Image error bound for a machine-predicted mask

Model and conventions

A reference mask m₂, obtained by inverse lithography, and a mask m₁, predicted by a trained model, are exposed in the same optical system. The problems below bound the difference between the two images by the difference between the two masks. Nothing is assumed about how the prediction was made.

The light is a scalar wave of vacuum wavelength λ. The mask is thin: it multiplies the incident wave by a complex transmission m(r) that does not depend on the direction of incidence. All lengths and areas, those on the mask included, are referred to the wafer scale, with position r = (x, y) and spatial frequency f = (u, v). Integrals without limits extend over the whole plane. The Fourier transform and the norm are

F[g](f) = ∫ g(r) exp(−2πi f·r) d²r,   ‖g‖ = (∫ |g(r)|² d²r)^(1/2),

and Parseval's theorem reads ‖F[g]‖ = ‖g‖.

The projection lens has numerical aperture NA and cut-off frequency f₀ = NA/λ. Its pupil is clear:

P(f) = exp(iφ(f)) for |f| ≤ f₀,   P(f) = 0 for |f| > f₀.

The real phase φ describes defocus and aberrations. The pupil with φ = 0 is called ideal.

The source consists of mutually incoherent plane waves exp(2πi s·r) with weights S(s) ≥ 0. It has unit power, ∫ S(s) d²s = 1, and lies within the disc |s| ≤ σf₀, where σ ≤ 1. A point source is a delta function in S. The field produced at the wafer by the source point s, and the image produced by the whole source, are

E(r; s) = ∫ P(f) F[m](f − s) exp(2πi f·r) d²f,   (1)

I(r) = ∫ S(s) |E(r; s)|² d²s.   (2)

For a periodic mask F[m] is a sum of delta functions. Indices 1 and 2 mark the fields and images of the two masks. Both images are taken to be finite, and the transmission error Δm = m₁ − m₂ is taken to have a finite norm. Since m is a pure number, ‖Δm‖ is a length.

Problem 1. The kernel of the lens

(a) Find the image of a fully transparent mask.
(b) The amplitude kernel is h(r) = ∫ P(f) exp(2πi f·r) d²f. Find ‖h‖ and an upper bound on |h(r)|.
(c) Find h for the ideal pupil.

Solution

(a) For m = 1 the spectrum is a delta function at zero frequency, and (1) gives E = P(s) exp(2πi s·r). Every source point lies in the pupil, so |E| = 1, and (2) gives I = ∫ S d²s = 1. All intensities are therefore measured in units of the clear-field intensity.

(b) The kernel is the inverse transform of P, and |P| = 1 on a disc of area πf₀². By Parseval's theorem

‖h‖² = ∫ |P|² d²f = πf₀²,   so   ‖h‖ = √π f₀.   (3)

The modulus of an integral does not exceed the integral of the modulus, so

|h(r)| ≤ ∫ |P| d²f = πf₀².   (4)

The phase φ has dropped out of both results.

(c) Put ρ = |r| and q = |f|. The angular integral of exp(2πi f·r) is 2πJ₀(2πqρ), where Jₙ is the Bessel function of order n. Integrating over q from 0 to f₀, with d[zJ₁(z)]/dz = zJ₀(z), gives

h(r) = f₀ J₁(2πf₀ρ)/ρ.   (5)

This kernel is real. Since J₁(z)/z tends to 1/2 as z tends to zero, h(0) = πf₀², and the bound (4) is reached at the centre.

Problem 2. One source point

Bound the field error ΔE = E₁ − E₂ for a single source point in terms of ‖Δm‖.

Solution

Equation (1) is linear in m, so ΔE is the field that Δm would produce alone. The function F[Δm](f − s) is the transform of Δm(r) exp(2πi s·r). By the convolution theorem,

ΔE(r; s) = ∫ h(r − r′) Δm(r′) exp(2πi s·r′) d²r′.   (6)

The Cauchy–Schwarz inequality states that |∫ g₁g₂ d²r′| ≤ ‖g₁‖ ‖g₂‖ for square-integrable functions. Take g₁ = h(r − r′) and g₂ = Δm(r′) exp(2πi s·r′). Shifting and reflecting h leaves its norm unchanged, so ‖g₁‖ = ‖h‖. The exponential has modulus 1, so ‖g₂‖ = ‖Δm‖. With (3),

|ΔE(r; s)| ≤ √π f₀ ‖Δm‖.   (7)

The right side is an inverse length times a length, hence a pure number like the left side. It depends neither on the wafer point r nor on the source point s.

Problem 3. The whole source

Show that at every wafer point |√I₁ − √I₂| ≤ √π (NA/λ) ‖m₁ − m₂‖.

Solution

Fix r and define the root-mean-square field error D ≥ 0 by

D² = ∫ S(s) |ΔE(r; s)|² d²s.

Insert E₁ = E₂ + ΔE in (2). With a star for the complex conjugate,

I₁ = I₂ + 2 Re ∫ S E₂* ΔE d²s + D².   (8)

Because S is not negative, the Cauchy–Schwarz inequality can be applied over the source plane to the functions √S E₂* and √S ΔE. Their norms are √I₂ and D, so

|∫ S E₂* ΔE d²s| ≤ D √I₂.

The cross term in (8) thus lies between −2D√I₂ and +2D√I₂, and

(√I₂ − D)² ≤ I₁ ≤ (√I₂ + D)².

Taking square roots, and using √I₂ − D ≤ |√I₂ − D|, gives √I₂ − D ≤ √I₁ ≤ √I₂ + D, or

|√I₁ − √I₂| ≤ D.   (9)

By (7), |ΔE|² ≤ πf₀²‖Δm‖² for every source point. The weights integrate to 1, so D² ≤ πf₀²‖Δm‖² as well. Together with (9) this is the result:

|√I₁(r) − √I₂(r)| ≤ ε,   where   ε = √π (NA/λ) ‖m₁ − m₂‖.   (10)

The premises used are a scalar field, a thin mask, a clear pupil, a non-negative source of unit power and an error of finite norm. Neither the shape of S nor the phase φ appears in ε. One value of ε therefore covers every source tried in a source-mask optimisation and every focus setting, provided that the two masks are compared under the same source and the same pupil.

Problem 4. Sharpness and converse

(a) Show that the constant √π in (10) cannot be replaced by a smaller one.
(b) Does a nonzero ‖Δm‖ imply a nonzero image error?

Solution

(a) One case of equality is enough. Take a point source at s = 0, an opaque reference m₂ = 0, and

m₁(r) = h*(−r)/(πf₀²).

By (4), |m₁| ≤ 1, so this mask needs no gain. At r = 0, equations (6) and (3) give

E₁(0; 0) = ∫ |h(−r′)|² d²r′/(πf₀²) = 1.

Since I₂ = 0, the left side of (10) equals 1 at the origin. The norm of the error is ‖h‖/(πf₀²) = 1/(√π f₀), so the right side equals 1 too. Any smaller constant would make the inequality false for this pair of masks.

(b) It does not. In (1) the pupil restricts f to |f| ≤ f₀, and the source has |s| ≤ σf₀. The mask spectrum is therefore sampled at frequencies with

|f − s| ≤ (1 + σ)f₀.

Split the error as Δm = Δm′ + Δm″, where Δm′ has the part of the spectrum inside the disc of radius (1 + σ)f₀ and Δm″ has the part outside. Then Δm″ contributes nothing to ΔE for any source point. An error with Δm′ = 0 leaves the image unchanged, whatever its norm.

It also follows that (10) holds with ‖Δm′‖ in place of ‖Δm‖. The two spectra do not overlap, so Parseval's theorem gives ‖Δm‖² = ‖Δm′‖² + ‖Δm″‖², and this replacement cannot increase the bound.

Problem 5. Intensity and printed contour

Let β be any number for which |√I₁ − √I₂| ≤ β at every point; β = ε is one choice.
(a) Bound I₁ and |I₁ − I₂|.
(b) In a threshold model the printed contour is the set of points where the intensity equals a fixed value Iₜ. Where can the contour of the predicted mask lie?

Solution

(a) The amplitude √I₁ is not negative and differs from √I₂ by at most β. Hence

[max(√I₂ − β, 0)]² ≤ I₁ ≤ (√I₂ + β)².   (11)

Factorising the difference as I₁ − I₂ = (√I₁ − √I₂)(√I₁ + √I₂), and using √I₁ ≤ √I₂ + β in the second factor, gives

|I₁ − I₂| ≤ β(2√I₂ + β).   (12)

The bound on the amplitude is the same everywhere, while the bound on the intensity grows with the local brightness. At a zero of the reference image it is β².

(b) If √I₂ > √Iₜ + β at some point, then √I₁ > √Iₜ there, and both images are above threshold. If √I₂ < √Iₜ − β, both are below. The contour of the predicted mask is therefore confined to the band

|√I₂(r) − √Iₜ| ≤ β.   (13)

This band is found from the reference image and the number β, without computing I₁.

Problem 6. Pixel masks and two-level masks

(a) The two masks are constant on square pixels of side d and agree outside a window of N pixels. The prediction is scored by the mean squared error M = (1/N) Σ |Δmⱼ|², summed over the pixels j of the window. Express ε through M.
(b) An attenuated phase-shifting mask has transmission 1 in its clear regions and −τ in its absorber. Here τ = √T, the intensity transmission T is less than 1, and the minus sign is a phase shift of π. The prediction assigns the wrong level on a total area A. Find ε.
(c) Derive a second bound for case (b) from (4), and decide which of the two is smaller.

Solution

(a) Each pixel contributes d²|Δmⱼ|² to the integral of |Δm|², so ‖Δm‖² = Nd²M and

ε = √π f₀ d √(NM).

At fixed pixel size the bound is set by the summed squared error NM. Enlarging the window with correctly predicted pixels lowers M and leaves ε unchanged.

(b) Where absorber is replaced by a clear region, Δm = 1 + τ. Where the opposite happens, Δm = −(1 + τ). In both cases |Δm| = 1 + τ, so

‖Δm‖ = (1 + τ)√A.

Define the area A₀ = 1/(πf₀²) = λ²/(π NA²). Then (10) becomes

ε = (1 + τ) √(A/A₀).   (14)

For the same wrong area, the bound is 1 + τ times that of a mask with an opaque absorber.

(c) In (6), replace the integrand by its modulus and use (4):

|ΔE| ≤ πf₀² ∫ |Δm| d²r′ = (1 + τ) A/A₀.

This holds for every source point, so it also bounds D. By (9),

|√I₁ − √I₂| ≤ ε′,   where   ε′ = (1 + τ) A/A₀.   (15)

Both bounds hold under the premises of Problem 3, and their ratio is ε′/ε = √(A/A₀). The bound ε′ is the smaller one for A < A₀, and ε is the smaller one for A > A₀. Either may serve as β in Problem 5.

Problem 7. A reference pattern and its edge window

The reference mask is an attenuated grating of pitch p with lines parallel to y. In each period it is clear for |x| < p/4 and has transmission −τ for p/4 < x < 3p/4. The pupil is ideal. The source is a dipole of two points s = (±s₀, 0), each of weight 1/2, with s₀ = 1/(2p). The pitch satisfies 1/(2p) < f₀ < 3/(2p).
(a) Find I₂, and the threshold at which the printed edge lies at x = p/4.
(b) Find the interval in which this edge can lie for a predicted mask with amplitude bound β.

Solution

(a) Write m₂ = Σ cₙ exp(2πi nx/p). The mean transmission is c₀ = (1 − τ)/2. The integral of cos(2πx/p) is p/π over the clear half of a period and −p/π over the other half, so c₁ = c₋₁ = (1 + τ)/π.

For the source point +s₀, order n has the frequency (n + 1/2)/p. By the condition on the pitch, the orders n = 0 and n = −1 pass the pupil and all others are blocked. The field is

E₂(x; +s₀) = c₀ exp(iπx/p) + c₁ exp(−iπx/p).   (16)

The other source point gives the complex conjugate of this field, and so the same intensity. Thus

I₂(x) = a² + b cos(2πx/p),   with   a = √(c₀² + c₁²),   b = 2c₀c₁.   (17)

The cosine vanishes at x = p/4, so the required threshold is Iₜ = a².

(b) Put x = p/4 + δ with |δ| ≤ p/4. Then I₂ = a² − b sin(2πδ/p), which falls monotonically as δ grows. Suppose that

2aβ + β² < b.   (18)

Since a² − b = (c₀ − c₁)² is not negative, (18) implies β < a. The band (13) then reads (a − β)² ≤ I₂ ≤ (a + β)². Solving for δ gives δ₋ ≤ δ ≤ δ₊, with

δ₋ = −(p/2π) arcsin[(2aβ + β²)/b],
δ₊ = +(p/2π) arcsin[(2aβ − β²)/b].   (19)

Condition (18) keeps both arguments below 1. At δ₋ the predicted image has I₁ ≥ Iₜ, and at δ₊ it has I₁ ≤ Iₜ. The image I₁ is continuous, because (16) is continuous and ΔE is the inverse transform of an integrable function. On each line of constant y it therefore reaches the threshold within this window, and it reaches it nowhere else in the half period considered.

Problem 8. An attenuated ArF mask with a misplaced edge strip

An attenuated mask is exposed with ArF light of wavelength λ = 193 nm. The model system has an assumed immersion aperture NA = 1.35 and an assumed absorber transmission T = 0.06. The predicted mask agrees with the reference except along one edge, where a strip of area A = 200 nm² at wafer scale is clear instead of absorbing.
(a) Evaluate the bounds ε and ε′.
(b) Let the reference be the grating of Problem 7 with an assumed pitch p = 100 nm. For each bound, find the allowed intensity at the nominal edge and the edge window.

Solution

(a) The absorber amplitude is τ = √T = 0.245, so the transmission error in the strip is 1 + τ = 1.245. The two factors of (10) are

‖Δm‖ = (1 + τ)√A = 17.6 nm,
√π NA/λ = 0.0124 nm⁻¹.

Their product gives, at every wafer point,

|√I₁ − √I₂| ≤ ε = 0.218.

The area A₀ is 6510 nm², so A/A₀ = 0.0307. This is less than 1, and (15) is the smaller bound:

ε′ = 0.0383,   ε′/ε = 0.175.

Neither value depends on the shape or position of the strip, on the surrounding pattern, on the source shape or on the pupil phase.

The two bounds cross at A₀ = 6510 nm² when plotted against the wrong area A at fixed λ = 193 nm, NA = 1.35 and T = 0.06. On logarithmic axes ε has slope 1/2 and ε′ has slope 1, so below A₀ the ratio ε/ε′ grows as the area shrinks. The point below both lines is the actual amplitude error at the nominal edge, 0.0240, which Problem 9 finds for a rectangular strip of 200 nm².

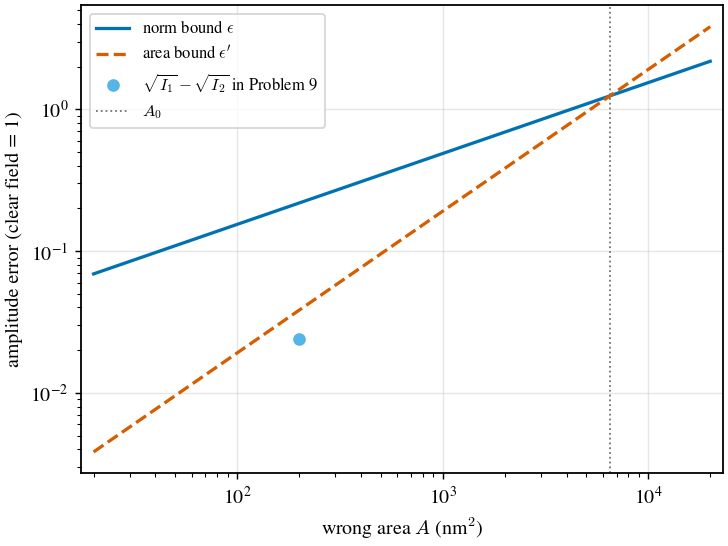

(b) The source points lie at s₀/f₀ = 0.715 and the first blocked order at 3s₀/f₀ = 2.14, so the condition on the pitch is met. The grating has

c₀ = 0.378,   c₁ = 0.396,   a = 0.547,   b = 0.2992,   Iₜ = a² = 0.2996.

For β = ε, the quantity 2aβ + β² is 0.2866, which is less than b, so (18) holds. By (12) this quantity also bounds the intensity error at the nominal edge. Equations (11) and (19) give

0.108 ≤ I₁ ≤ 0.586 at x = p/4,
δ₋ = −20.4 nm,   δ₊ = 11.0 nm.

For β = ε′, the same quantity is 0.0434, so (18) holds again, and

0.259 ≤ I₁ ≤ 0.343 at x = p/4,
δ₋ = −2.31 nm,   δ₊ = 2.16 nm.

In this model the second bound confines the printed edge to within 2.31 nm of its nominal position, wherever the wrong area lies.

Problem 9. The image error of the strip itself

In the system of Problem 8, let the strip be a rectangle of assumed width w = 4 nm and length ℓ = A/w = 50 nm. It occupies p/4 < x < p/4 + w and |y| < ℓ/2. Compute √I₁ − √I₂ at the point (p/4, 0) and the shift of the printed edge on the line y = 0. Compare both with the bounds and account for the difference.

Solution

The strip is centred at x₀ = p/4 + w/2. For the source point +s₀ the spectrum that enters (1) is

F[Δm](u − s₀, v) = (1 + τ) G(u) [sin(πℓv)/(πv)] exp(−2πi(u − s₀)x₀),

where G(u) = sin(πw(u − s₀))/(π(u − s₀)).

On the line y = 0 the integral over v runs between ±√(f₀² − u²) and gives

H(u) = (2/π) Si(πℓ√(f₀² − u²)).

Here Si(z) is the integral of (sin t)/t from 0 to z. One integral remains, with u running from −f₀ to f₀:

ΔE(x, 0; +s₀) = (1 + τ) ∫ G(u) H(u) exp(2πi[u(x − x₀) + s₀x₀]) du.   (20)

Both Δm and the kernel (5) are real, so by (6) the source point −s₀ gives the complex conjugate of (20). The same is true of E₂. Hence I₁ = |E₂ + ΔE|² and D = |ΔE|, with both fields taken at +s₀.

At x = p/4, equation (16) and numerical integration of (20) give

E₂ = 0.547 − 0.0133 i,   ΔE = 0.0240 + 0.0273 i.

It follows that D = 0.0363 and I₁ = 0.3265. With √I₁ = 0.5714 and √I₂ = 0.5473, the amplitude error is

√I₁ − √I₂ = 0.0240.

The inequalities derived above are met in the order

0.0240 < D = 0.0363 < ε′ = 0.0383 < ε = 0.218.

Each gap has its own cause. The ratio ε′/ε = √(A/A₀) = 0.175 arises because (7) uses the norm of the kernel over the whole plane, whereas the error occupies an area smaller than A₀. The ratio D/ε′ = 0.949 arises because the kernel falls below its peak value across the strip, and the phase of the illumination varies across it. The last gap comes from the phase angle χ = 0.872 rad between ΔE and E₂. Equation (8) here reads I₁ = I₂ + 2D√I₂ cos χ + D², and with cos χ < 1 the amplitude rises by less than D, namely by 0.662 D.

At the nominal edge I₁ exceeds Iₜ, so the contour moves towards the absorber. Solving |E₂ + ΔE|² = a² numerically for x = p/4 + δ, with (16) and (20), gives

δ = 1.37 nm.

For this model mask the misplaced strip of 200 nm² thus moves the printed edge by 1.37 nm on the line through its centre. The shift lies inside the window from −2.31 nm to 2.16 nm set by the area bound (15), and that window lies inside the one from −20.4 nm to 11.0 nm set by the norm bound (10).